Onset at the open end of a resistance-capacitance line: margin comments

Main line: after a voltage step V₀ at the input of a line with total resistance R and total capacitance C, the open end follows

v(L,t)/V₀ = 2 Σₙ (−1)ⁿ erfc((2n+1) z), with z = √(RC/(4t)) and n = 0, 1, 2, …

The comments below take the steps to this line one at a time. Here erfc(z) = (2/√π) ∫ e^(−u²) du, with u running from z to ∞.

[1] Beside "line": what is assumed

The line has length L, a constant resistance r per length and a constant capacitance c per length, so R = rL and C = cL. Inductance and leakage through the dielectric are set to zero. The line is uncharged before t = 0. From then on an ideal source, without internal resistance, holds the input x = 0 at V₀. The end x = L carries no load.

Ohm's law on a short piece gives ∂v/∂x = −r i. Charge conservation gives ∂i/∂x = −c ∂v/∂t. Differentiate the first relation with respect to x and insert the second:

∂²v/∂x² = r c ∂v/∂t.

The conditions are v(x,0) = 0, v(0,t) = V₀ for t > 0, and ∂v/∂x = 0 at x = L, because no current leaves there. The bounded solution is sought. Write τ = RC = r c L².

[2] Beside "take the transform": where the hyperbolic cosine comes from

Let V(x,s) = ∫ v(x,t) e^(−st) dt over t from 0 to ∞, with s > 0. The integral exists because v is bounded. Since v(x,0) = 0, the transform of ∂v/∂t is sV, and the line equation becomes

d²V/dx² = q² V, with q = √(s r c).

Write the general solution around the open end, as A cosh(q(L−x)) + B sinh(q(L−x)). Its slope at x = L is −qB, so B = 0. The transform of the constant V₀ is V₀/s, so A cosh(qL) = V₀/s. Hence

V(x,s) = (V₀/s) cosh(q(L−x)) / cosh(qL).

At the open end this is V₀/(s cosh √(sτ)), because qL = √(sτ).

[3] Beside "expand": why powers of e^(−2qL)

Multiply the numerator and the denominator of the quotient by 2e^(−qL):

cosh(q(L−x))/cosh(qL) = (e^(−qx) + e^(−q(2L−x))) / (1 + e^(−2qL)).

For s > 0 the number e^(−2qL) lies between 0 and 1, so the geometric series for 1/(1 + e^(−2qL)) converges:

V(x,s) = (V₀/s) Σₙ (−1)ⁿ [e^(−q(2nL+x)) + e^(−q((2n+2)L−x))].

Each exponential has the form e^(−a√s), where a is √(rc) times a distance.

[4] Beside "from tables": the one transform pair that is needed

Claim: for a > 0 the function f(t) = erfc(a/(2√t)) has the transform e^(−a√s)/s.

Differentiation gives

f′(t) = a e^(−a²/(4t)) / (2√π t^(3/2)).

In the transform of f′ substitute u = a/(2√t). Then t = a²/(4u²), and the prefactor together with dt becomes (2/√π) du. With b = a√s/2 the transform of f′ is

(2/√π) ∫ exp(−u² − b²/u²) du, with u from 0 to ∞.

Complete the square: u² + b²/u² = (u − b/u)² + 2b. What remains is J = ∫ exp(−(u − b/u)²) du. Replacing u by b/u leaves the exponent unchanged and turns du into (b/u²) du, so J also equals ∫ (b/u²) exp(−(u − b/u)²) du. Add the two forms and set w = u − b/u, for which dw = (1 + b/u²) du and w runs from −∞ to ∞:

2J = ∫ e^(−w²) dw = √π.

The transform of f′ is therefore (2/√π)(√π/2) e^(−2b) = e^(−a√s). Since f(t) → 0 as t → 0, integration by parts shows that the transform of f′ is s times the transform of f. Division by s proves the claim.

[5] Beside "term by term": why the sum may be inverted this way

Take 0 < x ≤ L. The functions erfc(a/(2√t)) are positive, and the sum of their transforms without the signs (−1)ⁿ is a convergent geometric series for every s > 0. Fubini's theorem then allows sum and time integral to be exchanged, so the series of erfc terms has the transform V(x,s).

The series is also continuous in t. To see this, put u = w + z in the definition of erfc:

erfc(z) = (2/√π) ∫ e^(−w² − 2wz − z²) dw ≤ e^(−z²), with w from 0 to ∞ and z ≥ 0.

On any interval 0 < t ≤ t₁ each term is largest at t₁, and there the terms are bounded by a convergent sum of Gaussians in n. Convergence is thus uniform. By Lerch's theorem two continuous functions with the same transform coincide, and

v(x,t)/V₀ = Σₙ (−1)ⁿ [erfc((2nL+x) z/L) + erfc(((2n+2)L−x) z/L)].

At x = L both distances in the bracket are (2n+1)L. The two terms are equal, and the main line follows, including its factor 2.

[6] Beside "images": what each term does

The single function erfc(xz/L) solves the line equation, equals 1 at x = 0 and tends to 0 as x → ∞. It is the response of a line without an end. The other terms repair the two boundary conditions.

At the open end, the two members of each bracket have opposite slopes, so the current vanishes pair by pair. An open end thus returns a copy with the same sign, and the first term of the main line is twice the voltage of the endless line at the same distance.

At the input, write eₙ = erfc(2nz). The series becomes (e₀ + e₁) − (e₁ + e₂) + (e₂ + e₃) − …, which telescopes to e₀ = 1 because eₙ → 0. The source thus returns a copy with the opposite sign, which keeps the input at V₀. The path lengths L, 3L, 5L, … to the open end are the odd numbers in the main line.

[7] Beside "the first term suffices": a bound in place of a promise

At fixed t the terms erfc((2n+1)z) decrease with n and alternate in sign. An alternating series of this kind lies between successive partial sums:

2 erfc(z) − 2 erfc(3z) < v(L,t)/V₀ < 2 erfc(z).

To compare the two terms, put u = w + 2z in erfc(3z), so that w starts at z:

erfc(3z) = (2/√π) ∫ e^(−w²) e^(−4zw − 4z²) dw, with w from z to ∞.

Since w ≥ z, the second exponential is at most e^(−8z²). Therefore

erfc(3z) < e^(−8z²) erfc(z), where 8z² = 2τ/t.

The first term alone overestimates the end voltage, by a fraction of that term smaller than e^(−2τ/t). At late times it cannot stand alone: it tends to 2 as t → ∞, while comment [9] gives v → V₀.

[8] Beside "exponentially small": the prefactor and its error

Write e^(−u²) = (1/(2u)) · 2u e^(−u²) and integrate by parts from z to ∞:

∫ e^(−u²) du = e^(−z²)/(2z) − ∫ e^(−u²)/(2u²) du.

The last integrand equals u e^(−u²)/(2u³). Replacing 1/u³ by its largest value 1/z³ bounds that integral by e^(−z²)/(4z³). Hence

erfc(z) = (1 − δ) e^(−z²)/(z√π), with 0 < δ < 1/(2z²) = 2t/τ.

Inserting z = √(τ/(4t)) in the first term gives, for t ≪ τ/4,

v(L,t)/V₀ ≈ 4 √(t/(πτ)) e^(−τ/(4t)).

The voltage divided by any power of t still tends to zero as t → 0. All coefficients of a power series in t about the start would vanish, so such a series cannot describe the onset.

[9] Beside "the same function as the sum of decaying modes": an independent route

Put ξ = x/L. The difference V₀ − v vanishes at ξ = 0, has zero slope at ξ = 1 and starts at V₀. The functions sin(κₙξ) with κₙ = (n + ½)π meet both boundary conditions and, by Sturm–Liouville theory, form a complete orthogonal set. Each decays as e^(−κₙ² t/τ). Its coefficient for the starting value 1 is 2 ∫ sin(κₙξ) dξ = 2/κₙ, with ξ from 0 to 1, because cos κₙ = 0. At the open end sin κₙ = (−1)ⁿ, so

v(L,t)/V₀ = 1 − Σₙ (−1)ⁿ (2/κₙ) e^(−κₙ² t/τ).

This derivation uses neither the transform nor the images, and it shows that v → V₀ as t → ∞.

The plot below shows the end voltage v(L,t)/V₀ against t/τ on a logarithmic time axis, with the first image term 2 erfc(z) and the slowest mode alone, 1 − (2/κ₀) e^(−κ₀² t/τ), for comparison. The image term follows the onset but later overshoots V₀, while the slowest mode is negative at the earliest times shown and then joins the full series. In between, the three curves nearly coincide.

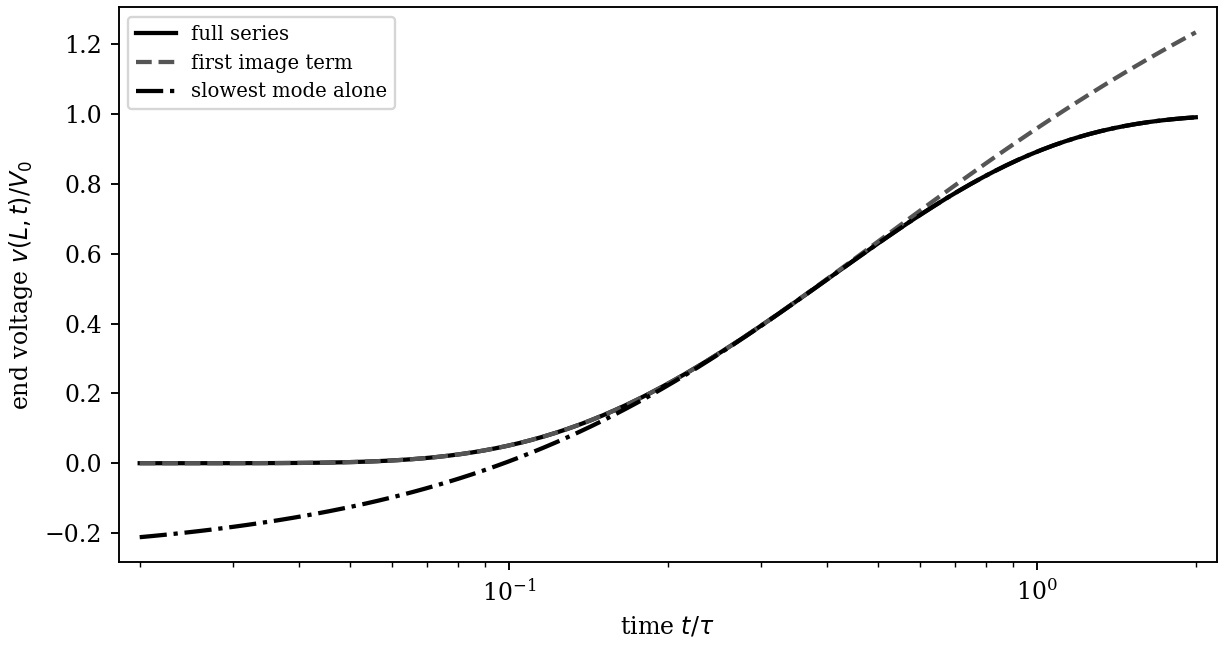

[10] Beside "the crossing time": why there is one crossing, and where

For a fixed delay h > 0 consider v(x,t+h) − v(x,t). It solves the line equation, vanishes at the input, has zero slope at the open end and starts from v(x,h), which is positive inside the line. Reflect it evenly about x = L, so that the open end becomes an interior point. The strong maximum principle then makes the difference positive there. The end voltage rises strictly from 0 towards V₀ and crosses each level θV₀ with 0 < θ < 1 once.

With the first term alone, let z_θ be the root of 2 erfc(z_θ) = θ. Solving z_θ² = τ/(4t) for t gives

t_θ ≈ RC/(4 z_θ²).

By comment [7] the first term lies above the true voltage, so this estimate is early. At the estimated time the voltage falls short of θV₀ by a fraction smaller than e^(−8z_θ²).

[11] Beside "instantaneous": the front that the model lacks

The series is positive for every t > 0, however small. This follows from setting the inductance to zero. With an inductance l per length, Ohm's law becomes ∂v/∂x = −r i − l ∂i/∂t, and the line equation becomes

∂²v/∂x² = l c ∂²v/∂t² + r c ∂v/∂t.

Its signals travel no faster than 1/√(lc), so the end stays at zero until t_f = L√(lc). The voltage which the main line assigns to t_f measures the false forerunner. It does not measure how inductance changes the later rise.

[12] Beside "threshold": a global wire of 2 mm

Take a model metal line of length 2 mm with an assumed resistivity of 20 nΩ·m, an assumed width of 200 nm, an assumed thickness of 200 nm and an assumed capacitance per length of 200 pF/m. The results belong to this model.

Resistance: R = ρL/(width × thickness) = 1000 Ω.
Capacitance: C = cL = 0.400 pF.
Product: RC = 400 ps.

For a threshold of 10 percent, the root of 2 erfc(z_θ) = θ is z_θ = 1.386. The crossing time is

t_θ = RC/(4 z_θ²) = 0.1302 RC = 52.1 ps.

The bound e^(−8z_θ²) on the fractional voltage shortfall is 2.1 × 10⁻⁷. Solving for the crossing with the mode sum of comment [9] gives the same time to within one part in a million. At this time the slowest mode alone would give v/V₀ = 0.0765, below the threshold, whereas the first image term suffices.

For the check of comment [11], assume a signal speed 1/√(lc) of 0.15 mm/ps. The time of flight is 13.3 ps, earlier than the crossing, and the inductance-free model then has v/V₀ = 2.2 × 10⁻⁴. This forerunner is less than a hundredth of the threshold.